# Constant surface concentration in parabolic oxidation

A uniformly doped silicon wafer is oxidised. The interface moves into the silicon, the new oxide takes up some of the dopant, and diffusion redistributes the rest. The goal is the dopant concentration $C_s$ on the silicon side of the interface. Under the premises below it is the same at every time $t>0$:

$$\frac{C_s}{C_b}=\frac{1}{1+k\,G(L)},\qquad k=\frac{1}{am}-1,\qquad L=\frac a2\sqrt{\frac BD},\qquad G(L)=\sqrt\pi\,L\,e^{L^2}\operatorname{erfc}(L).$$

Cover the text below each question marked **Predict** and write down your answer before you read on.

## 1. Premises and conventions

The coordinate $x$ is fixed in the silicon crystal. It is zero at the original surface and increases into the wafer. The premises are:

1. **Doping.** At $t=0$ the silicon fills $x>0$ with uniform dopant concentration $C_b$. The wafer is treated as infinitely deep.
2. **Growth.** The surface is bare at $t=0$, and the oxide thickness is $X(t)=\sqrt{Bt}$ with constant $B>0$.
3. **Consumption.** Oxide of thickness $X$ consumes silicon of thickness $aX$, with constant $a>0$. The interface is therefore at $s(t)=a\sqrt{Bt}$.
4. **Diffusion in silicon.** The flux in the $+x$ direction is $-D\,\partial C/\partial x$, with $D>0$ independent of position, time and concentration.
5. **Segregation.** At the interface, the concentration in silicon divided by that in oxide equals the constant $m>0$. The oxide side thus has concentration $C_s/m$.
6. **Oxide.** Dopant neither diffuses in the oxide nor escapes from it.

All concentrations are numbers of dopant atoms per volume. A prime on $s$ or $X$ denotes a time derivative, and $C_s(t)=C(s(t),t)$.

## 2. The balance at the moving interface

Inside the silicon, premise 4 and conservation of dopant give

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad x>s(t). \tag{1}$$

A condition at $x=s(t)$ is still missing.

**Predict.** Suppose the new oxide takes up less dopant than the consumed silicon contained. Which sign must $\partial C/\partial x$ have at the interface?

The surplus must diffuse into the wafer, towards $+x$, so the slope must be negative. The balance makes this quantitative.

Choose a fixed plane $x=\ell$ deeper than the interface. The silicon between $s$ and $\ell$ holds $\int_s^\ell C\,dx$ atoms per area. Differentiating, with account of the moving lower limit, and using (1) gives

$$\frac{d}{dt}\int_{s}^{\ell}C\,dx=-s'C_s+D\left.\frac{\partial C}{\partial x}\right|_{\ell}-D\left.\frac{\partial C}{\partial x}\right|_{s}.$$

By premise 6, the content of oxide already formed does not change. The oxide inventory therefore grows through the new layer alone, at the rate

$$X'\,\frac{C_s}{m}=\frac{s'}{a}\,\frac{C_s}{m},$$

because $s=aX$. The sum of the two rates must equal the inflow through the plane $x=\ell$. That inflow is towards $-x$ and equals $D\,\partial C/\partial x|_\ell$. This term cancels, leaving

$$-s'C_s-D\left.\frac{\partial C}{\partial x}\right|_{s}+\frac{s'C_s}{am}=0.$$

Solving for the slope,

$$D\left.\frac{\partial C}{\partial x}\right|_{s}=k\,s'\,C_s,\qquad k=\frac1{am}-1. \tag{2}$$

Since $s'>0$, the slope has the sign of $k$. The case in the question is $am>1$: consumed silicon of thickness $a\,dX$ contains $aC_s\,dX$ atoms per area, and the new oxide holds $C_s\,dX/m$, which is smaller. Then $k<0$ and the slope is negative, as predicted.

The complete problem consists of (1), (2), the initial value $C=C_b$, and the condition $C\to C_b$ for $x\to\infty$.

## 3. One variable instead of two

**Predict.** The interface depth grows as $\sqrt t$. The diffusion length $2\sqrt{Dt}$ does too. What does this suggest about the shape of the profile?

The ratio of the two lengths is constant:

$$\frac{s(t)}{2\sqrt{Dt}}=\frac{a\sqrt{Bt}}{2\sqrt{Dt}}=\frac a2\sqrt{\frac BD}=L. \tag{3}$$

This suggests a profile that keeps its shape when depth is measured in diffusion lengths. Try

$$C(x,t)=C_b\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}.$$

The interface then sits at the fixed value $\eta=L$. The trial form is justified if it meets every condition of the problem, and section 6 shows that there is no second solution in the class defined there.

**The diffusion equation.** From $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$,

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}\,C_b f'(\eta),\qquad D\frac{\partial^2C}{\partial x^2}=\frac{1}{4t}\,C_b f''(\eta).$$

Here a prime on $f$ means a derivative with respect to $\eta$. Equating the two expressions and multiplying by $4t/C_b$ gives

$$f''+2\eta f'=0,\qquad \eta>L. \tag{4}$$

**The interface condition.** Equation (3) gives $s=2L\sqrt{Dt}$, hence $s'=L\sqrt{D/t}$. Insert this in (2):

$$\frac{D}{2\sqrt{Dt}}\,C_bf'(L)=k\,L\sqrt{\frac Dt}\;C_bf(L).$$

**Predict.** What happens to the time in this equation?

The left side equals $\tfrac12\sqrt{D/t}\;C_bf'(L)$. The factor $\sqrt{D/t}$ is common to both sides and cancels:

$$f'(L)=2kL\,f(L). \tag{5}$$

**The remaining conditions.** For fixed $t>0$, $x\to\infty$ means $\eta\to\infty$. For fixed $x>0$, $t\to0$ also means $\eta\to\infty$. The deep-wafer condition and the initial condition therefore merge into one:

$$f(\eta)\to1\quad\text{for}\quad\eta\to\infty. \tag{6}$$

Time has disappeared from (4), (5) and (6). If they have a solution, then $C_s=C_bf(L)$ is constant.

## 4. Solving for the surface concentration

**Predict.** Equation (4) contains $f'$ and $f''$ but not $f$. Which function should be found first?

Treat (4) as a first-order equation for $f'$. Multiplication by $e^{\eta^2}$ turns it into

$$\frac{d}{d\eta}\left(e^{\eta^2}f'\right)=0.$$

The bracket keeps its value at $\eta=L$, so

$$f'(\eta)=f'(L)\,e^{L^2-\eta^2}=2kL\,f(L)\,e^{L^2-\eta^2},$$

where the second step used (5). Integration from $L$ to $\eta$ gives

$$f(\eta)=f(L)\left[1+2kL\int_L^{\eta}e^{L^2-y^2}\,dy\right]. \tag{7}$$

One unknown number, $f(L)$, remains, and condition (6) fixes it. With the definition

$$\operatorname{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-y^2}\,dy,$$

the integral in (7) tends to $\tfrac{\sqrt\pi}{2}e^{L^2}\operatorname{erfc}(L)$ for $\eta\to\infty$. Hence

$$1=f(L)\left[1+k\sqrt\pi\,L\,e^{L^2}\operatorname{erfc}(L)\right]=f(L)\,[1+kG(L)].$$

If the bracket is not zero, division gives

$$\boxed{\frac{C_s}{C_b}=f(L)=\frac{1}{1+kG(L)}} \tag{8}$$

For the whole profile, write the integral in (7) as the integral from $L$ to $\infty$ minus that from $\eta$ to $\infty$. The result is

$$C(x,t)=C_b+(C_s-C_b)\,\frac{\operatorname{erfc}\!\big(x/2\sqrt{Dt}\big)}{\operatorname{erfc}(L)},\qquad x\ge s(t). \tag{9}$$

## 5. Is the denominator safe?

For $am>1$ the constant $k$ is negative, so the division in (8) needs a proof that $1+kG$ cannot vanish.

**Predict.** Which bound on $G$ would be sufficient, given that $1+k=1/(am)>0$?

The bound $0<G<1$ is sufficient. To prove it, start from

$$G(L)=2L\int_L^\infty e^{L^2-y^2}\,dy$$

and substitute $y=L+v/(2L)$. Then $dy=dv/(2L)$ and

$$L^2-y^2=-v-\frac{v^2}{4L^2},$$

so that

$$G(L)=\int_0^\infty \exp\!\left(-v-\frac{v^2}{4L^2}\right)dv. \tag{10}$$

The integrand is positive and, for $v>0$, smaller than $e^{-v}$, whose integral is 1. Therefore $0<G<1$ for every $L>0$. If $k\ge0$, then $1+kG\ge1$. If $k<0$, then $1+kG>1+k>0$. The division is justified in both cases.

Equation (10) also shows how the result depends on $L$. The integrand increases with $L$ for every $v>0$, so $G$ increases too. It tends to 0 for $L\to0$ and to 1 for $L\to\infty$, by dominated convergence with the bound $e^{-v}$.

**Predict.** To what value does $C_s$ tend when the interface moves far in comparison with the diffusion length?

For $L\to\infty$, (8) gives $C_s/C_b\to1/(1+k)=am$. The oxide then receives the concentration $C_s/m=aC_b$, which is the original dopant of the consumed silicon spread over the thicker or thinner oxide. For $L\to0$ the ratio tends to 1. Between these limits, (8) is monotonic in $G$. Thus:

- $am>1$ gives $C_b<C_s<amC_b$, a pile-up in the silicon.
- $am=1$ gives $C_s=C_b$, a flat profile.
- $am<1$ gives $amC_b<C_s<C_b$, a depletion.

The comparison of $m$ with $1/a$, not with 1, decides between pile-up and depletion.

All the curves start close to $C_s/C_b=1$ at small $L$, and each levels off at its own value of $am$ at large $L$. They show (8) as a function of the scaled interface depth $L$, with $am$ held fixed at 2, 3/2, 1 and 1/2.

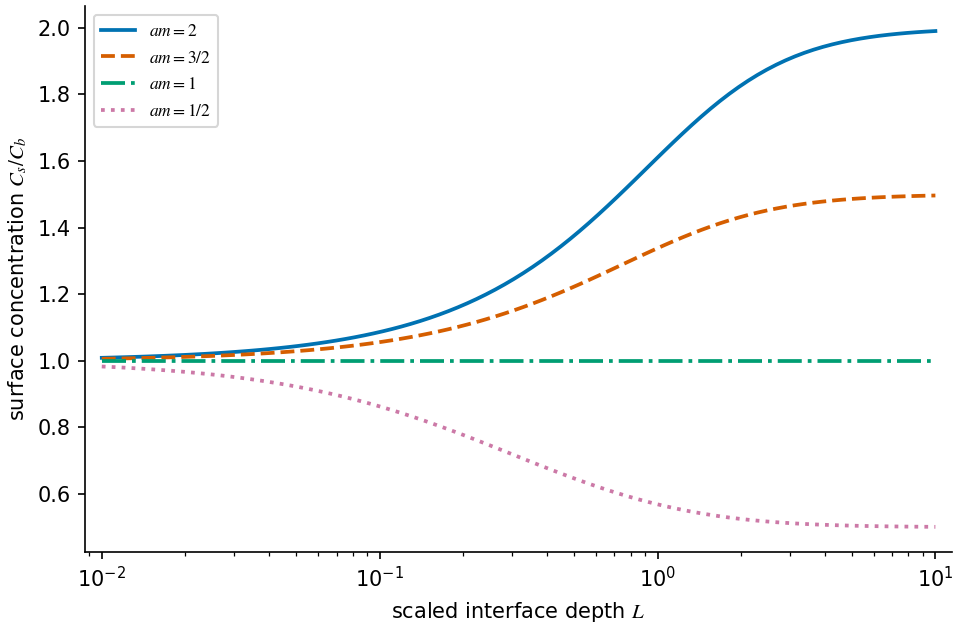

## 6. Could another solution have a varying surface concentration?

The derivation started from a trial form. To exclude a different solution, consider concentrations for which $\int_s^\infty|C-C_b|\,dx$ is finite and tends to zero as $t\to0$. For $t>0$ they are taken to be smooth up to the interface, with a slope that vanishes deep in the wafer. Solution (9) belongs to this class, because its integral is proportional to $\sqrt t$.

Let $w$ be the difference of two such solutions, and $w_s$ its value at the interface. Both (1) and (2) are linear, so $w$ satisfies them as well. The absolute value $|w|$ has a corner at zero, so use the smooth function

$$j(w)=\sqrt{w^2+\varepsilon^2}-\varepsilon,\qquad j''(w)=\frac{\varepsilon^2}{(w^2+\varepsilon^2)^{3/2}}>0 .$$

Differentiate its integral, insert (1), integrate by parts and insert (2):

$$\frac{d}{dt}\int_s^\infty j(w)\,dx=-s'j(w_s)-k\,s'\,w_s\,j'(w_s)-D\int_s^\infty j''(w)\left(\frac{\partial w}{\partial x}\right)^2dx.$$

**Predict.** Which term can be dropped if an upper bound is enough?

The last term is not positive and can be dropped. Integrate the inequality from $t_1>0$ to $t$ and let $\varepsilon\to0$. Both $j(w_s)$ and $w_sj'(w_s)$ tend to $|w_s|$, so

$$\int_s^\infty|w|\,dx\,\Big|_{t}\le\int_s^\infty|w|\,dx\,\Big|_{t_1}-(1+k)\int_{t_1}^{t}s'|w_s|\,dt'.$$

Because $1+k>0$, the integral of $|w|$ cannot grow. It tends to zero as $t_1\to0$, so it is zero at every later time and $w=0$. Solution (9), with its constant $C_s$, is the one solution in this class.

## 7. A check by counting atoms

Up to time $t$ the interface has consumed silicon that originally held $sC_b$ atoms per area. The oxide now holds $XC_s/m=sC_s/(am)$.

**Predict.** Where must the difference be?

It must be the excess in the remaining silicon. Equation (8) gives $C_b=(1+kG)C_s$, and $1/(am)=1+k$. The required excess is therefore

$$sC_b-\frac{sC_s}{am}=sC_s\,[(1+kG)-(1+k)]=-k(1-G)\,sC_s. \tag{11}$$

Now compute the excess from the profile. Integration by parts gives

$$\int_L^\infty\operatorname{erfc}(\eta)\,d\eta=\frac{e^{-L^2}}{\sqrt\pi}-L\operatorname{erfc}(L)=L\operatorname{erfc}(L)\left(\frac1G-1\right),$$

where the last step used the definition of $G$. With $dx=2\sqrt{Dt}\,d\eta$ and $C_s-C_b=-kGC_s$, profile (9) yields

$$\int_s^\infty(C-C_b)\,dx=2\sqrt{Dt}\,(-kGC_s)\,L\left(\frac1G-1\right)=-k(1-G)\,sC_s.$$

This equals (11), so every atom is accounted for.

## 8. Numerical illustration: arsenic in steam oxidation

Take a model arsenic-doped wafer in steam at 1100 °C, with $m=$ 10 and $C_b=$ 10¹⁶ cm⁻³. The other parameters are assumed for this model: $a=$ 0.44, $B=$ 150 nm²/s and $D=$ 3 nm²/s. The results belong to the model with these values.

**Predict.** Will arsenic pile up or be depleted, and what is the upper limit of $C_s/C_b$?

The product $am$ is 4.40. It exceeds 1, so arsenic piles up, and $C_s/C_b$ stays below this product. The steps are:

1. The segregation constant is $k=1/(am)-1=$ −0.773.
2. The scaled interface depth is $L=(a/2)\sqrt{B/D}=$ 1.56.
3. The function value is $G(L)=$ 0.862.
4. Equation (8) gives $C_s/C_b=$ 3.00, hence $C_s=$ 3.00 × 10¹⁶ cm⁻³.

**Predict.** If the oxidation time is made four times as long, which of these quantities change: oxide thickness, interface depth, surface concentration, slope at the interface?

The thickness and the depth double, and $C_s$ stays the same. By (2), the slope is proportional to $s'$ and halves. The length $C_s/|\partial C/\partial x|_s=D/(|k|s')$ therefore doubles. The table evaluates profile (9) at the interface for two times.

| Quantity | $t=$ 900 s | $t=$ 3600 s |
|---|---|---|
| Oxide thickness $X$ (nm) | 367 | 735 |
| Interface depth $s$ (nm) | 162 | 323 |
| Surface concentration $C_s$ (cm⁻³) | 3.00 × 10¹⁶ | 3.00 × 10¹⁶ |
| Length $D/(\lvert k\rvert s')$ (nm) | 43.2 | 86.5 |

At the later time, the consumed silicon had held 3.23 × 10¹¹ arsenic atoms per cm². Of these, 2.20 × 10¹¹ per cm² are in the oxide and 1.03 × 10¹¹ per cm² form the excess in the silicon. The surface concentration is 3.00 times the original doping at both times.